# The Lamb shift at order $\alpha(Z\alpha)^5$

An electron of mass $m$, bound to a nucleus of charge number $Z$ in a state with quantum numbers $n$ and $l$, has a one-loop level shift that contains the term

$$\Delta E=\frac{\alpha}{\pi}\,\frac{(Z\alpha)^5}{n^3}\,mc^2\,\delta_{l0}\,A_{50},\tag{1}$$

where $\alpha$ is the fine-structure constant. We derive this form and the number $A_{50}$, which is the sum of a vacuum-polarisation part and a self-energy part. At each **Predict**, work out an answer before you read on.

## 1. Premises and conventions

The units are $\hbar=c=m=1$, with $e^2=4\pi\alpha$ and metric $(+,-,-,-)$. For a four-vector $p$ we write $\hat p=\gamma^\mu p_\mu$. The electron propagator is $S(p)=(\hat p+1)/(p^2-1)$, with Feynman's rule for passing the poles. For a three-momentum $\mathbf q$ we write $q=|\mathbf q|$ and $Q=q^2$.

1. The nucleus is a static point source, infinitely heavy until Section 9. The potential energy is $V=-Z\alpha/r$, with Fourier transform $-4\pi Z\alpha/Q$, and $Z\alpha\ll1$.
2. Radiative corrections are kept to one loop, in Feynman gauge, with mass and charge renormalised on shell.
3. Scales are separated by the method of regions. Electron momenta of atomic size, $Z\alpha$, give a series in even powers of $Z\alpha$, with logarithms, that begins at $\alpha(Z\alpha)^4$. Momenta of order 1 give a contact interaction, whose strength is the forward scattering amplitude of a free electron at rest. Terms of this amplitude that diverge as a power of an infrared cutoff belong to the atomic region and are removed.

The removal is expressed by the **finite part**, $\mathrm{fp}\int_0$: replace the lower limit by $\eta$, expand the result for small $\eta$, and keep the constant term. A pure power then gives nothing:

$$\mathrm{fp}\int_0^\infty\frac{dq}{q^s}=0\qquad(s>1).\tag{2}$$

Let $M$ be a parameter with positive real part. Apply the identity

$$\frac{1}{q^2(q^2+M^2)}=\frac{1}{M^2}\left(\frac1{q^2}-\frac1{q^2+M^2}\right)$$

$j$ times and drop the pure powers. What remains is $(-1)^jM^{-2j}$ times $\int_0^\infty dq/(q^2+M^2)=\pi/2M$, so

$$\mathrm{fp}\int_0^\infty\frac{dq}{q^{2j}(q^2+M^2)}=\frac{(-1)^j\pi}{2M^{2j+1}}.\tag{3}$$

## 2. From the bound state to a scattering amplitude

> **Predict.** A contact interaction shifts a level by its strength times $|\psi(0)|^2$. How many Coulomb exchanges give $(Z\alpha)^5$, and which states move?

The Schrödinger–Coulomb wave functions have

$$|\psi(0)|^2=\frac{(Z\alpha)^3}{\pi n^3}\,\delta_{l0}.$$

Each exchange with the nucleus adds a factor $Z\alpha$. Two exchanges are therefore needed, and states with $l>0$ do not move at this order.

A static source transfers no energy. The electron enters with four-momentum $t=(1,\mathbf 0)$, takes up $\mathbf q$ to reach $p=(1,\mathbf q)$, and gives $\mathbf q$ back. For a string $X$ of Dirac matrices, the spin average of $\bar uXu$ in the rest state is

$$\langle X\rangle=\tfrac14\,\mathrm{Tr}\left[(1+\gamma^0)X\right].$$

Thus $\langle1\rangle=1$ and $\langle\hat x\rangle=x^0$, and a factor $\gamma^0$ at either end of $X$ can be omitted. Call $T(q)$ the averaged amplitude without its two Coulomb factors. Then

$$\Delta E=|\psi(0)|^2\,\mathrm{fp}\!\int\frac{d^3q}{(2\pi)^3}\frac{(4\pi Z\alpha)^2}{Q^2}\,T(q)=\frac{8(Z\alpha)^5}{\pi n^3}\,\delta_{l0}\;\mathrm{fp}\!\int_0^\infty\frac{dq}{q^2}\,T(q).$$

For the part of $T$ of order $\alpha$ this has the form (1), with

$$A_{50}=\frac8\alpha\;\mathrm{fp}\int_0^\infty\frac{dq}{q^2}\,T(q).\tag{4}$$

Since $T$ contains no reference to the bound state, $A_{50}$ is independent of $n$.

> **Predict.** Does the electron line without any loop give a shift of order $(Z\alpha)^5$?

Because $p^2-1=-Q$, the line without a loop is

$$T_0=\langle\gamma^0S(p)\gamma^0\rangle=-\frac2Q.$$

This is a pure power, and (2) makes its contribution zero. In the same way, we may discard any term of $T$ that is a constant times $Q^0$, $Q^{-1}$ or $Q^{-2}$.

## 3. Vacuum polarisation

By Furry's theorem, a closed electron loop with three photon legs vanishes. A loop with three legs on the nucleus and one on the electron already carries $(Z\alpha)^3$, and contributes at $(Z\alpha)^6$. This leaves the loop with two legs. We use Uehling's formula for the renormalised one-loop photon propagator:

$$\frac1Q\to\frac1Q+\frac\alpha\pi\int_0^1\frac{\rho(v)\,dv}{Q+\sigma^2},\qquad \rho=\frac{v^2(1-v^2/3)}{1-v^2},\qquad \sigma=\frac{2}{\sqrt{1-v^2}}.$$

> **Predict.** The added term strengthens the attraction. Is its contribution to $A_{50}$ negative?

The loop can sit in either Coulomb photon, which gives a factor 2. Multiplying $T_0$ by twice the relative change of the propagator gives

$$T_{\rm VP}=-\frac{4\alpha}{\pi}\int_0^1\frac{\rho\,dv}{Q+\sigma^2}.$$

Insert this in (4) and use (3) with $j=1$:

$$A_{50}^{\rm VP}=16\int_0^1\frac{\rho\,dv}{\sigma^3}=2\int_0^1v^2\left(1-\frac{v^2}{3}\right)\sqrt{1-v^2}\,dv.$$

With $v=\sin\theta$, the integrals of $v^2\sqrt{1-v^2}$ and $v^4\sqrt{1-v^2}$ are $\pi/16$ and $\pi/32$. Hence

$$A_{50}^{\rm VP}=2\left(\frac{\pi}{16}-\frac{\pi}{96}\right)=\frac{5\pi}{48}.\tag{5}$$

The contribution is positive. To see why, transform the added term to position space:

$$\delta V(r)=-\frac\alpha\pi\,\frac{Z\alpha}{r}\int_0^1\rho\,e^{-\sigma r}\,dv.$$

Near the origin, the Schrödinger equation gives every S state the density $|\psi(0)|^2(1-2Z\alpha r+\dots)$. The constant term yields a negative shift of order $\alpha(Z\alpha)^4$. The linear term, with $\int d^3r\,e^{-\sigma r}=8\pi/\sigma^3$, yields

$$\frac\alpha\pi\,\frac{(Z\alpha)^5}{n^3}\;16\int_0^1\frac{\rho\,dv}{\sigma^3}.$$

This reproduces (5) without any finite part. The sign is positive because the density falls away from the nucleus, so that the constant term overcounts the attraction.

## 4. The self-energy diagrams

> **Predict.** In how many ways can one virtual photon be attached to a line with two Coulomb vertices, leaving aside corrections to the external legs?

There are four. The photon spans neither vertex, one vertex (in two ways), or both. Give it four-momentum $k=(w,\mathbf k)$ and a small mass $\lambda$, and put $P=t-k$ and $P'=p-k$. The Feynman rules give

$$T_{\rm SE}=-ie^2\int\frac{d^4k}{(2\pi)^4}\,\frac{\langle X_1+2X_2+X_3\rangle}{k^2-\lambda^2},$$

$$\begin{aligned}
X_1&=\gamma^0S(p)\,\gamma^\mu S(P')\gamma_\mu\,S(p)\gamma^0,\\
X_2&=\gamma^0S(p)\,\gamma^\mu S(P')\gamma^0S(P)\gamma_\mu,\\
X_3&=\gamma^\mu S(P)\gamma^0S(P')\gamma^0S(P)\gamma_\mu.
\end{aligned}$$

The two one-vertex diagrams are equal because a trace is unchanged when the order of its Dirac matrices is reversed. A Pauli–Villars regulator is understood until the divergent terms have been removed.

> **Predict.** How much do the counterterms and the external legs contribute to (4)?

They contribute nothing. The mass counterterm multiplies $\langle\gamma^0S(p)^2\gamma^0\rangle=(4-Q)/Q^2$, and the wave-function and vertex constants multiply $T_0$. These are pure powers. The ultraviolet divergences have the form of the counterterms and disappear with them.

Now define four denominators:

$$\begin{aligned}
\lambda^2-k^2&=K=\mathbf k^2+a^2, & 1-P^2&=B=\mathbf k^2+b^2,\\
1-P'^2&=C=(\mathbf k-\mathbf q)^2+b^2, & 1-p^2&=Q,
\end{aligned}$$

where $a=\sqrt{\lambda^2-w^2}$ and $b=\sqrt{2w-w^2}$.

In the $w$ plane the photon poles lie at $w\le-\lambda$ and $w\ge\lambda$, and the electron poles at $w\le0$ and $w\ge2$. The Feynman contour can therefore be turned into the vertical line $w=w_0+i\omega$, with $0<w_0<\lambda$. On this line we take the roots $a$ and $b$ with positive real parts.

The rotation supplies a factor $i$, and the four propagators of each diagram supply $(-1)^4$. Writing $N_i$ for the averaged numerator of $X_i$, we get

$$T_{\rm SE}=e^2\int\frac{d\omega}{2\pi}\int\frac{d^3k}{(2\pi)^3}\left[\frac{N_1}{Q^2KC}+\frac{2N_2}{QKBC}+\frac{N_3}{KB^2C}\right].\tag{6}$$

The photon mass has fixed the contour. We write the algebra for $\lambda=0$, where $B-K=2w$, and return to the region $w\sim\lambda$ in Section 7.

## 5. The three traces

Put $\varepsilon=1-w$. The definitions of the denominators give $t\cdot p=1$, $t\cdot P=t\cdot P'=\varepsilon$ and

$$\begin{aligned}
2P\cdot P'&=2-B-C+Q,\\
2p\cdot P&=2\varepsilon+B-C+Q,\\
2p\cdot P'&=2\varepsilon+B-C-Q.
\end{aligned}$$

The anticommutation relations give

$$\gamma^\mu\gamma_\mu=4,\quad\gamma^\mu\hat x\gamma_\mu=-2\hat x,\quad\gamma^\mu\hat x\hat y\gamma_\mu=4x\cdot y,\quad\gamma^\mu\hat x\hat y\hat z\gamma_\mu=-2\hat z\hat y\hat x,$$

$$(\hat x+1)\,\hat y\,(\hat x+1)=2(x\cdot y)(\hat x+1)+(1-x^2)\,\hat y.$$

**No vertex spanned.** The contraction turns $\hat P'+1$ into $4-2\hat P'$. The last identity then gives

$$N_1=4(4-Q)-2(4p\cdot P'+\varepsilon Q)=8-4K+4C-2(1-w)Q.$$

**One vertex spanned.** Since $\gamma^0=\hat t$, the contraction gives

$$N_2=\left\langle(\hat p+1)\left(8\varepsilon-2\hat t-2\hat P\hat t\hat P'\right)\right\rangle.$$

The rule for the trace of four Dirac matrices leads to

$$\begin{aligned}
N_2&=16\varepsilon-4-2\left[\varepsilon\,(p\cdot P+p\cdot P')+2\varepsilon^2-2P\cdot P'\right]\\
&=8(1-w^2)-2(2-w)B-2wC+2Q.
\end{aligned}$$

**Both vertices spanned.** Move $\gamma_\mu$ round the trace, so that $1+\hat t$ becomes $4-2\hat t$. Also $\gamma^0\hat P'\gamma^0=\hat Y$, with $Y=2\varepsilon t-P'$. The remaining product is

$$(\hat P+1)(\hat Y+1)(\hat P+1)=(2P\cdot Y+2)(\hat P+1)+B(\hat Y-1),$$

where $2P\cdot Y+2=4\varepsilon^2+B+C-Q$. Therefore

$$\begin{aligned}
N_3&=(4-2\varepsilon)(4\varepsilon^2+B+C-Q)-(4+2\varepsilon)B\\
&=2(1+w)\left[4(1-w)^2+C-Q\right]-4(1-w)B.
\end{aligned}$$

> **Predict.** Which terms of these numerators can be dropped before any integral is done?

A term proportional to $C$ cancels the one denominator that couples $\mathbf k$ to $\mathbf q$, and leaves a pure power of $Q$. The term $-4K$ in $N_1$ leaves $-4/(Q^2C)$, which becomes a pure power after the shift $\mathbf k\to\mathbf k+\mathbf q$. Drop these terms and collect the others by denominator. The bracket in (6) becomes

$$\begin{aligned}
&\frac1{KC}\left[\frac8{Q^2}-\frac{10-6w}{Q}\right]+\frac1{KBC}\left[\frac{16(1-w^2)}{Q}+4w\right]\\
&\qquad+\frac{2(1+w)}{KB^2C}\left[4(1-w)^2-Q\right].
\end{aligned}\tag{7}$$

## 6. The integrals over both three-momenta

> **Predict.** Expression (7) has three kinds of denominator. How many different integrals over $\mathbf k$ are needed?

One is enough, because $B-K=2w$ does not depend on $\mathbf k$:

$$\frac1{KB}=\frac1{2w}\left(\frac1K-\frac1B\right),\qquad\frac1{KB^2}=\frac1{2w}\left(\frac1{KB}-\frac1{B^2}\right).$$

Moreover, $1/B^2$ is $-(2x)^{-1}\partial_x$ applied to $1/(\mathbf k^2+x^2)$ at $x=b$.

The Fourier transform of $1/(\mathbf k^2+x^2)$ is $e^{-xr}/4\pi r$. By the convolution theorem,

$$\int\frac{d^3k}{(2\pi)^3}\frac1{(\mathbf k^2+x^2)\,C}=\int d^3r\,e^{i\mathbf q\cdot\mathbf r}\,\frac{e^{-(x+b)r}}{(4\pi r)^2}=\frac1{4\pi q}\arctan\frac q{x+b}.$$

A term of (7) proportional to $Q^{1-j}$ thus leads, in (4), to the integral

$$\mathrm{fp}\int_0^\infty\frac{dq}{q^{2j+1}}\arctan\frac qM=\frac\pi4\,f_j(M),\qquad f_j(M)=\frac{(-1)^j}{jM^{2j}}\quad(j=1,2,3),$$

with $M=x+b$. To obtain it, integrate by parts and use (3). The boundary term is a series in odd powers of $\eta$ and has no finite part.

For $j=0$ the integral diverges at large $q$ by an amount independent of $M$. Its derivative with respect to $M$ is $-\pi/2M$, so $f_0(M)=-2\ln M$ up to a constant. The constant cancels, since $f_0$ enters through a difference and a derivative.

From now on $M=a+b$. The denominator $KC$ gives $f_j(M)$. By the partial fractions, $KBC$ and $KB^2C$ give, respectively,

$$f_j^{[1]}=\frac{f_j(M)-f_j(2b)}{2w},\qquad f_j^{[2]}=\frac1{2w}\left[f_j^{[1]}+\frac{f_j'(2b)}{2b}\right].$$

The constant factors combine to $\frac8\alpha\cdot4\pi\alpha\cdot\frac1{2\pi}\cdot\frac1{4\pi}\cdot\frac\pi4=1$. Hence

$$A_{50}^{\rm SE}=\int_{-\infty}^{\infty}d\omega\,G(w),$$

$$\begin{aligned}
G={}&8f_3(M)-(10-6w)f_2(M)+16(1-w^2)f_2^{[1]}+4wf_1^{[1]}\\
&+2(1+w)\left[4(1-w)^2f_1^{[2]}-f_0^{[2]}\right].
\end{aligned}\tag{8}$$

Insert the functions $f_j$ and sort by powers of $M$:

$$G=-\frac8{3M^6}+\frac{4-5w-w^2}{wM^4}-\frac{2(1-w+w^3)}{w^2M^2}+\frac{1+w}{w^2}\ln\frac M{2b}+R,\tag{9}$$

$$R=\frac{(1-w^2)(1-2w)}{4wb^4}+\frac{1+w^2+w^3}{2w^2b^2}.$$

Since $b^2=w(2-w)$, the remainder $R$ is a rational function of $w$.

## 7. The integral over the photon energy

Up to sign, $f_j^{[1]}$ and $f_j^{[2]}$ are first and second divided differences of $f_j(x+b)$ with respect to $x^2$. At large $|w|$, where $a/b\to1$, they fall as $|w|^{-2j-2}$ and $|w|^{-2j-4}$. Every term of (8) therefore falls at least as fast as $|w|^{-3}$. The integral converges, and the contour can be folded to the right, round the positive real axis, with no contribution from infinity.

> **Predict.** The root $a$ has a cut along the positive real axis, and $b$ has a cut from $w=2$ onwards. Over which range is $G$ discontinuous?

For $w>2$, both roots are imaginary and have the same sign. Then $M^2$ and $b^2$ are real and $M/2b$ is positive, so (9) is real and has no discontinuity. What remains is the cut $0<w<2$, together with the pole of $R$ at $w=2$.

The folded contour runs clockwise, $d\omega=dw/i$, and the values of $G$ on the two sides of the cut are complex conjugates. Thus

$$A_{50}^{\rm SE}=2\;\mathrm{fp}\!\int_0^2\mathrm{Im}\,G(w+i0)\,dw-2\pi\,\mathop{\rm Res}_{w=2}R.\tag{10}$$

The finite part in (10) comes from the photon mass. For $\lambda>0$ the cut starts at $w=\lambda$, and above it $M=b-ik_\lambda$, with $k_\lambda=\sqrt{w^2-\lambda^2}$. The coefficients in $G$ remain rational in $w$ and $\lambda^2$, and $\mathrm{Im}\,G$ is odd in both $b$ and $k_\lambda$.

In the region $w\sim\lambda$ we have $k_\lambda\sim\lambda$ and $b\sim\lambda^{1/2}$. This region therefore contributes half-odd powers of $\lambda$ and no constant. Premise 3 removes the negative powers, and the positive ones vanish as $\lambda\to0$. The constant that survives is the finite part of the integral at $\lambda=0$.

### The cut

Put $w=1-\cos\phi$, with $0<\phi<\pi$. Above the cut,

$$b=\sin\phi,\qquad M=b-iw=\sqrt{2w}\,e^{-i\phi/2}.$$

It follows that $\mathrm{Im}\,M^{-2j}=\sin(j\phi)/(2w)^j$ and $\mathrm{Im}\ln(M/2b)=-\phi/2$. Use $\sin2\phi=2b(1-w)$ and $\sin3\phi=b(3-8w+4w^2)$. The first three terms of (9) then have the imaginary parts

$$b\left(-\frac1{w^3}+\frac8{3w^2}-\frac4{3w}\right),\quad b\left(\frac2{w^3}-\frac9{2w^2}+\frac2w+\frac12\right),\quad b\left(-\frac1{w^3}+\frac1{w^2}-1\right).$$

> **Predict.** Add them. How singular is the sum at $w=0$?

The terms in $b/w^3$ cancel. Including the logarithm,

$$\mathrm{Im}\,G=b\left(-\frac5{6w^2}+\frac2{3w}-\frac12\right)-\frac{(1+w)\,\phi}{2w^2}.\tag{11}$$

Both $b$ and $\phi$ tend to $\sqrt{2w}$ at small $w$, so the singularity is $w^{-3/2}$. With $dw=\sin\phi\,d\phi$, the five integrals needed are

$$\begin{aligned}
\mathrm{fp}\int_0^2\frac{b}{w^2}\,dw&=\mathrm{fp}\left[-2\cot\frac\phi2-\phi\right]_0^\pi=-\pi,\\
\int_0^2\frac bw\,dw&=\int_0^\pi(1+\cos\phi)\,d\phi=\pi,\\
\int_0^2b\,dw&=\int_0^\pi\sin^2\phi\,d\phi=\frac\pi2,\\
\mathrm{fp}\int_0^2\frac\phi{w^2}\,dw&=\mathrm{fp}\left[-\frac\phi w-\cot\frac\phi2\right]_0^\pi=-\frac\pi2,\\
\int_0^2\frac\phi w\,dw&=\pi\ln2-\int_0^\pi\ln(1-\cos\phi)\,d\phi=2\pi\ln2.
\end{aligned}$$

The last two follow by parts, and the last uses $\int_0^\pi\ln(1-\cos\phi)\,d\phi=-\pi\ln2$. The two antiderivatives in square brackets are odd in $\phi$, so their lower limits give half-odd powers of the cutoff in $w$ and no constant. The cut contributes

$$2\left(\frac{5\pi}6+\frac{2\pi}3-\frac\pi4+\frac\pi4-\pi\ln2\right)=3\pi-2\pi\ln2.$$

### The pole

> **Predict.** Can the pole change the coefficient of $\ln2$?

It cannot, because $R$ is a rational function with rational coefficients. Write it as

$$R=\frac{1-2w-w^2+2w^3}{4w^3\,(w-2)^2}-\frac{1+w^2+w^3}{2w^3\,(w-2)}.$$

The residue of the first term is the derivative of the coefficient of $(w-2)^{-2}$, and that of the second is read off directly:

$$\mathop{\rm Res}_{w=2}R=\frac14\left(-\frac3{16}+\frac12+\frac14\right)-\frac{13}{16}=-\frac{43}{64}.$$

The pole contributes $43\pi/32$ to (10). Adding the cut gives

$$A_{50}^{\rm SE}=\pi\left(\frac{139}{32}-2\ln2\right).\tag{12}$$

## 8. Where the discarded term belongs

By (11), the finite part removed the divergence produced by

$$2\,\mathrm{Im}\,G\to-\frac{8\sqrt2}{3}\,w^{-3/2}\qquad(w\to0).$$

> **Predict.** If premise 3 is consistent, which calculation must contain this same term?

It must appear in the self-energy of the nonrelativistic atom. Let $H$ be the Schrödinger Hamiltonian, $E_n$ the level and $\mathbf p$ the momentum operator. Second-order perturbation theory in the dipole coupling gives Bethe's expression

$$\Delta E_{\rm NR}=-\frac{2\alpha}{3\pi}\int dw\;w\,\langle\psi|\,\mathbf p\cdot(H-E_n+w)^{-1}\,\mathbf p\,|\psi\rangle.$$

For $(Z\alpha)^2\ll w\ll1$, consider electron momenta $q\sim\sqrt w$. To leading order in $Z\alpha$, $H-E_n$ is then $Q/2$, and the Schrödinger equation gives the momentum-space wave function $8\pi Z\alpha\,\psi(0)/Q^2$. In units of $(\alpha/\pi)(Z\alpha)^5/n^3$, these momenta contribute to the integrand over $w$ the amount

$$-\frac{128\,w}{3\pi}\;\mathrm{fp}\!\int_0^\infty\frac{dq}{q^4(q^2+2w)}=-\frac{8\sqrt2}{3}\,w^{-3/2},$$

where (3) was used with $j=2$. The power and the coefficient both agree. The discarded term is already contained in the atomic region, and keeping it would count it twice.

The product $-2w^{3/2}\,\mathrm{Im}\,G$, from (11), is plotted against the photon energy along the cut $0<w<2$, together with the constant $8\sqrt2/3$ that Bethe's expression gives. The two calculations meet for $w\ll1$. They part when the photon energy becomes comparable to the electron mass, where the nonrelativistic treatment no longer applies.

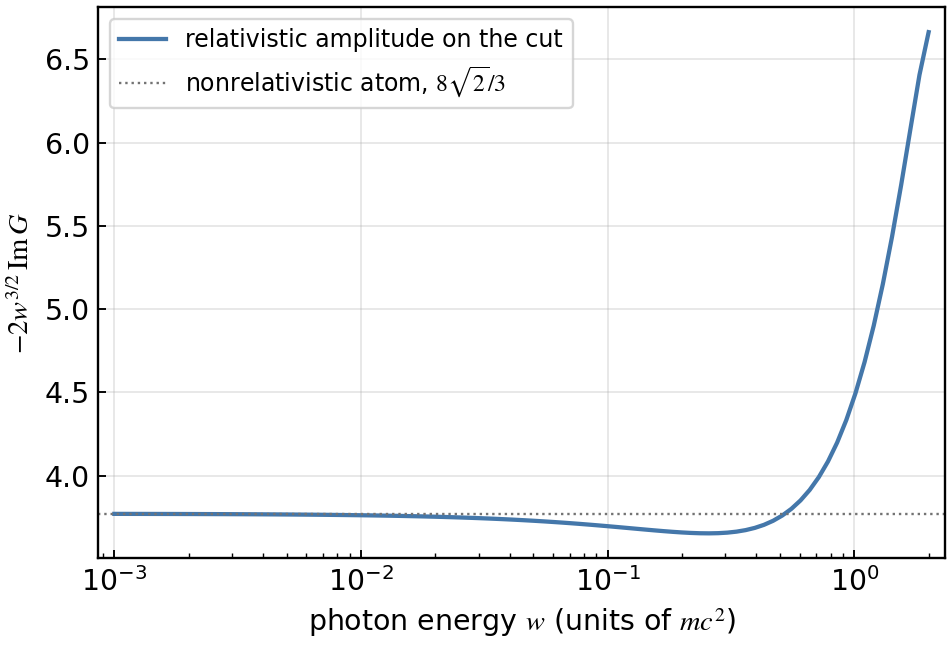

## 9. The result, and the 3S level of deuterium

The sum of (5) and (12) is

$$\boxed{A_{50}=\pi\left(\frac{139}{32}-2\ln2\right)+\frac{5\pi}{48}=\pi\left(\frac{427}{96}-2\ln2\right)}$$

For a nucleus of finite mass $m_N$ we add one premise: the nuclear motion is kept in the wave function, while the amplitude $T$ remains that of a static point charge.

> **Predict.** Which power of the reduced mass $m_r=m\,m_N/(m+m_N)$ appears?

The Bohr radius is proportional to $1/m_r$, so $|\psi(0)|^2$ is proportional to $m_r^3$. With the units restored,

$$\Delta E=\frac\alpha\pi\,\frac{(Z\alpha)^5}{n^3}\left(\frac{m_r}{m}\right)^3mc^2\,\delta_{l0}\,A_{50}.\tag{13}$$

This is the term of order $\alpha(Z\alpha)^5$ under the premises used: one loop, $Z\alpha\ll1$, a point nucleus, and no recoil in the amplitude.

For deuterium 3S, $Z=1$, $n=3$ and $l=0$. Take the mass of the atom as the given value 2.014102 amu, and $m_N$ as this mass minus $m$. Then $(m_r/m)^3$ is 0.999183. The factor that multiplies $A_{50}$ in (13), divided by Planck's constant $h$, is 219.78 kHz.

| Contribution | Coefficient | Value | $\Delta E/h$ (kHz) |
|---|---|---|---|
| Self-energy | $\pi(139/32-2\ln2)$ | 9.2911 | 2042.0 |
| Vacuum polarisation | $5\pi/48$ | 0.3272 | 71.9 |
| Sum | $\pi(427/96-2\ln2)$ | 9.6184 | 2114.0 |

Both parts raise the level, and the self-energy supplies 96.6 percent of the sum. The 3P and 3D levels have $\psi(0)=0$ and do not move at this order. The term of order $\alpha(Z\alpha)^5$ therefore raises the 3S level of deuterium relative to them by 8.743 × 10⁻⁹ eV, or 2.114 MHz.